# Depth of initial charge reversal on a trench sidewall

An uncharged insulating trench receives equal fluxes of electrons and positive ions at its mouth. The two species differ in direction: electrons enter over a wide range of angles, ions almost vertically. The upper sidewall therefore first charges negative and the lower sidewall positive. For a trench of width $w$ and a small rms ion angle $s$ (in radians), the sign changes at the depth

$$z_0 = w\sqrt{\frac{\sqrt{2\pi}}{4s}} .$$

The derivation computes the flux of each species on the wall, equates the two, and shows that there is one crossing, with the stated signs on either side.

## 1. Premises and conventions

**Geometry.** The trench has two vertical, parallel walls a distance $w$ apart and is infinitely long in the $y$ direction. Depth $z$ is measured downward from the mouth, at the top of the mask. The distance from the wall under study is $x$, so the mouth occupies $0<x<w$ at $z=0$. The trench is deeper than the crossing.

**Initial state.** The surfaces carry no charge and there is no electric field in the trench. Particles do not collide there, so they travel in straight lines. The charging rate is evaluated at this initial instant.

**Surfaces.** Each particle stays where it first strikes. An electron deposits $-e$ and a singly charged ion deposits $+e$, where $e$ is the elementary charge. Reflection, secondary emission and surface conduction are left out of the model.

**Fluxes.** Electrons and ions cross the mouth with the same steady flux $\Gamma$ (particles per unit horizontal area and time), uniform over the mouth.

**Directions.** Let $\theta$ be the angle from the vertical after projection onto the trench cross-section, positive toward the wall under study. The slope is $u=\tan\theta$, the sideways distance travelled per unit depth. For each species, $g(u)\,du$ is the fraction of the mouth flux with slope between $u$ and $u+du$.

- Electrons obey the cosine law: the flux through the mouth per unit solid angle is $(\Gamma/\pi)\cos\vartheta$, where $\vartheta$ is the full angle from the vertical.
- Ions have a Gaussian slope distribution of zero mean and rms value $s$:

$$g_i(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)} .$$

For small $s$, the parameter $s$ is also the rms projected angle. Since $\theta=\arctan u=u-u^3/3+\dots$ and $\langle u^4\rangle=3s^4$, the mean square angle is $\langle\theta^2\rangle=s^2-2s^4+\dots$, which equals $s^2$ to leading order.

## 2. From mouth flux to wall flux

Because the trench is uniform along $y$, motion in that direction does not change the depth at which a particle lands. The slope $u$ and the starting distance $x$ determine it.

A particle with slope $u>0$ that starts at distance $x$ strikes the wall at $z=x/u$. Particles of this slope that land between $z$ and $z+dz$ therefore start in a strip of width $dx=u\,dz$. The strip lies inside the mouth if $uz<w$. Per unit trench length and time, the number landing in $dz$ is

$$\Gamma\,g(u)\,du\;u\,dz .$$

Division by $dz$ and summation over the allowed slopes give the wall flux. Written as a fraction $\phi$ of the mouth flux, it is

$$\phi(a)=\int_0^{a}u\,g(u)\,du,\qquad a=\frac{w}{z}. \tag{1}$$

Here $a$ is the slope of the line from the opposite lip of the mouth to the wall point. Large $a$ means a shallow point and small $a$ a deep one.

## 3. Electron flux on the wall

The cosine law must first be projected onto the cross-section. Let $\alpha$ be the angle between the direction of travel and the cross-sectional plane. The unit vector of travel then has the components

$$(\cos\alpha\sin\theta,\ \sin\alpha,\ \cos\alpha\cos\theta)$$

toward the wall, along the trench and downward. Hence $\cos\vartheta=\cos\alpha\cos\theta$, and the solid angle element is $d\Omega=\cos\alpha\,d\alpha\,d\theta$. Integration over $\alpha$ gives the fraction per unit projected angle:

$$\frac{\cos\theta}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\alpha\,d\alpha=\frac{\cos\theta}{2}.$$

With $\cos\theta=(1+u^2)^{-1/2}$ and $d\theta=du/(1+u^2)$, the slope distribution is

$$g_e(u)=\frac{1}{2(1+u^2)^{3/2}} .$$

Insertion into (1) yields

$$\phi_e(a)=\frac12\int_0^a\frac{u\,du}{(1+u^2)^{3/2}}
=\frac12\left(1-\frac{1}{\sqrt{1+a^2}}\right). \tag{2}$$

**Check by direct summation over the mouth.** A mouth element at $(x,y)$ lies at distance $r=\sqrt{x^2+y^2+z^2}$ from the wall point. The cosine of the ray angle is $z/r$ at the mouth and $x/r$ at the wall. The flux fraction is therefore

$$\phi_e=\int_0^w dx\int_{-\infty}^{\infty}dy\,\frac{xz}{\pi r^4}.$$

Since $\int_{-\infty}^{\infty}dy/(b^2+y^2)^2=\pi/(2b^3)$ with $b^2=x^2+z^2$, this becomes

$$\phi_e=\int_0^w\frac{xz\,dx}{2(x^2+z^2)^{3/2}}
=\frac12\left(1-\frac{z}{\sqrt{z^2+w^2}}\right),$$

which is (2) with $a=w/z$.

## 4. Ion flux on the wall

For ions, (1) becomes

$$\phi_i(a)=\frac{1}{\sqrt{2\pi}\,s}\int_0^a u\,e^{-u^2/(2s^2)}du .$$

The antiderivative of $u\,e^{-u^2/(2s^2)}$ is $-s^2e^{-u^2/(2s^2)}$. Hence

$$\phi_i(a)=\frac{s}{\sqrt{2\pi}}\left(1-e^{-a^2/(2s^2)}\right). \tag{3}$$

When $a\gg s$, which is the condition $z\ll w/s$, the exponential vanishes to leading order and $\phi_i=s/\sqrt{2\pi}$. In this range the ion flux on the wall depends on neither depth nor width, because the mouth is wide enough to supply nearly all ion slopes directed at the wall.

## 5. The balance and its solution

Let $\sigma$ be the charge per unit wall area. Its initial rate of change is

$$\left.\frac{d\sigma}{dt}\right|_{t=0}=e\Gamma\,(\phi_i-\phi_e). \tag{4}$$

The sign reverses where $\phi_i=\phi_e$. For $w\ll z$, the slope $a$ is small and (2) expands as

$$\phi_e=\frac{a^2}{4}-\frac{3a^4}{16}+\dots$$

The leading term is $w^2/(4z^2)$. Equating it to the ion flux in the range $z\ll w/s$ gives

$$\frac{w^2}{4z_0^2}=\frac{s}{\sqrt{2\pi}}
\quad\Longrightarrow\quad
z_0=w\sqrt{\frac{\sqrt{2\pi}}{4s}}. \tag{5}$$

The two conditions must hold at the depth just found. From (5),

$$\frac{z_0}{w}=\frac{(2\pi)^{1/4}}{2\sqrt{s}},\qquad
\frac{z_0}{w/s}=\frac{(2\pi)^{1/4}}{2}\sqrt{s}.$$

As $s\to0$, the first ratio grows without bound and the second tends to zero. A small ion angle thus secures both $w\ll z_0$ and $z_0\ll w/s$.

Within the range $w\ll z\ll w/s$, the leading terms of (4) combine to

$$\left.\frac{d\sigma}{dt}\right|_{t=0}=\frac{e\Gamma s}{\sqrt{2\pi}}\left(1-\frac{z_0^2}{z^2}\right). \tag{6}$$

The bracket is negative above $z_0$ and positive below it.

## 6. One crossing along the whole wall

Equation (6) covers the intermediate depths. The full expressions (2) and (3) settle the signs at all depths. Let $D(a)=\phi_i(a)-\phi_e(a)$ and take $s<1/\sqrt3$. The derivatives of the two fluxes are their integrands at $a$, so their ratio is

$$h(a)=\frac{\phi_i'(a)}{\phi_e'(a)}
=\frac{2}{\sqrt{2\pi}\,s}(1+a^2)^{3/2}e^{-a^2/(2s^2)} .$$

Its logarithmic derivative is

$$\frac{h'(a)}{h(a)}=\frac{3a}{1+a^2}-\frac{a}{s^2}.$$

For $a>0$ this is negative, since $1/s^2>3$. The ratio $h$ therefore falls steadily. It starts at $h(0)=2/(\sqrt{2\pi}\,s)>\sqrt{6/\pi}>1$ and tends to zero for large $a$, so it passes through 1 once.

Because $D'=\phi_e'(h-1)$ and $\phi_e'>0$, the difference $D$ first rises from $D(0)=0$ and then falls. Its limit for $a\to\infty$ is $s/\sqrt{2\pi}-1/2$, which is negative. Hence $D$ is positive up to one value $a_*$ and negative beyond it. In terms of depth, the wall charges negative at every point above $z_*=w/a_*$ and positive at every point below it.

**The crossing approaches $z_0$.** Let $a_0=w/z_0$, so that $a_0^2=4s/\sqrt{2\pi}$. For any fixed $\lambda>0$, equations (2) and (3) give

$$\lim_{s\to0}\frac{\phi_i(\lambda a_0)}{\phi_e(\lambda a_0)}=\frac{1}{\lambda^2}.$$

For $\lambda<1$ the ions prevail and for $\lambda>1$ the electrons prevail once $s$ is small enough. The crossing $a_*$ is thus enclosed between values as close to $a_0$ as desired, and $z_*/z_0\to1$.

**First correction.** Near the crossing the exponential in (3) is $e^{-2/(\sqrt{2\pi}s)}$ to leading order in its exponent. As $s\to0$ it vanishes faster than any power of $s$. Without it, the balance reads

$$1-\frac{1}{\sqrt{1+a^2}}=\kappa,\qquad \kappa=\frac{2s}{\sqrt{2\pi}} .$$

Solving for $a$ gives $a^2=\kappa(2-\kappa)/(1-\kappa)^2$. Since $z_0=w/\sqrt{2\kappa}$, the depth is

$$z_*=w\,\frac{1-\kappa}{\sqrt{\kappa(2-\kappa)}}
=z_0\,(1-\kappa)\sqrt{\frac{2}{2-\kappa}}
=z_0\left(1-\frac{3s}{2\sqrt{2\pi}}+\dots\right). \tag{7}$$

The crossing of the full fluxes therefore lies slightly above $z_0$ when $s$ is small.

## 7. What sets the depth

Equation (5) is proportional to $w$, so a change of width at fixed $s$ leaves the reversal at the same aspect ratio $z_0/w$. The dependence on ion angle is an inverse square root: a fourfold reduction of $s$ doubles the depth. Small relative changes combine as

$$\frac{dz_0}{z_0}=\frac{dw}{w}-\frac12\frac{ds}{s}.$$

The flux $\Gamma$ sets the rate of charging in (4) but cancels from the position of the reversal.

## 8. Numerical illustration: a photoresist and oxide trench

Consider a trench of width 300 nm with $s=$ 0.025 rad. The model assumes a photoresist thickness of 500 nm and an etched oxide depth of 2000 nm. Both materials are treated as the insulating, fully absorbing surfaces of Section 1, and their walls are flush. Depth is counted from the top of the resist.

Equation (5) gives

$$z_0=w\sqrt{\frac{\sqrt{2\pi}}{4s}},\qquad z_0/w=\text{5.01} .$$

The leading-order reversal depth is **1502 nm**. It lies in the oxide, 1002 nm below the resist–oxide interface.

The length $w/s$ is 12000 nm, or 7.99 times $z_0$. At $z_0$ the exponential in (3) is 1.4 × 10⁻¹⁴. A numerical solution of $\phi_i=\phi_e$ with the full expressions (2) and (3) places the crossing at 1479 nm. The leading-order depth exceeds this by 1.5 percent, in line with the correction in (7).

The electron fraction falls steadily with depth while the ion fraction stays practically level, so the two curves cross only once on the wall shown. They are the full expressions (2) and (3), plotted for $w=$ 300 nm and $s=$ 0.025 rad. Electrons prevail on the whole resist wall and on the oxide down to the crossing, and ions prevail below it.

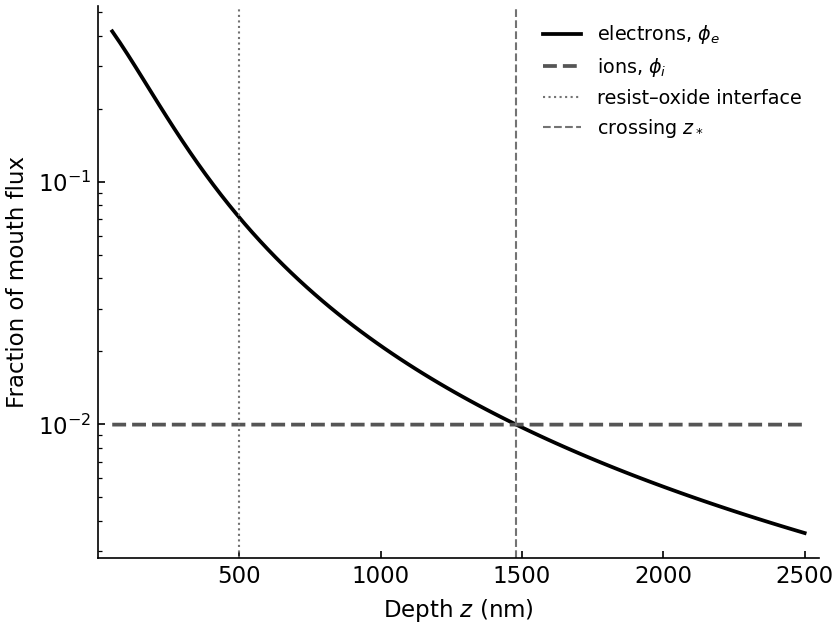

The wall fluxes at the interface and at the foot of the wall show the two signs:

| Position | Depth (nm) | Electron fraction $\phi_e$ | Ion fraction $\phi_i$ | Initial charge |
|---|---|---|---|---|
| Resist–oxide interface | 500 | 0.0713 | 0.00997 | negative |
| Foot of the oxide wall | 2500 | 0.00356 | 0.00997 | positive |

In this model the whole resist wall and the upper oxide wall first charge negative, while the oxide wall below the crossing first charges positive.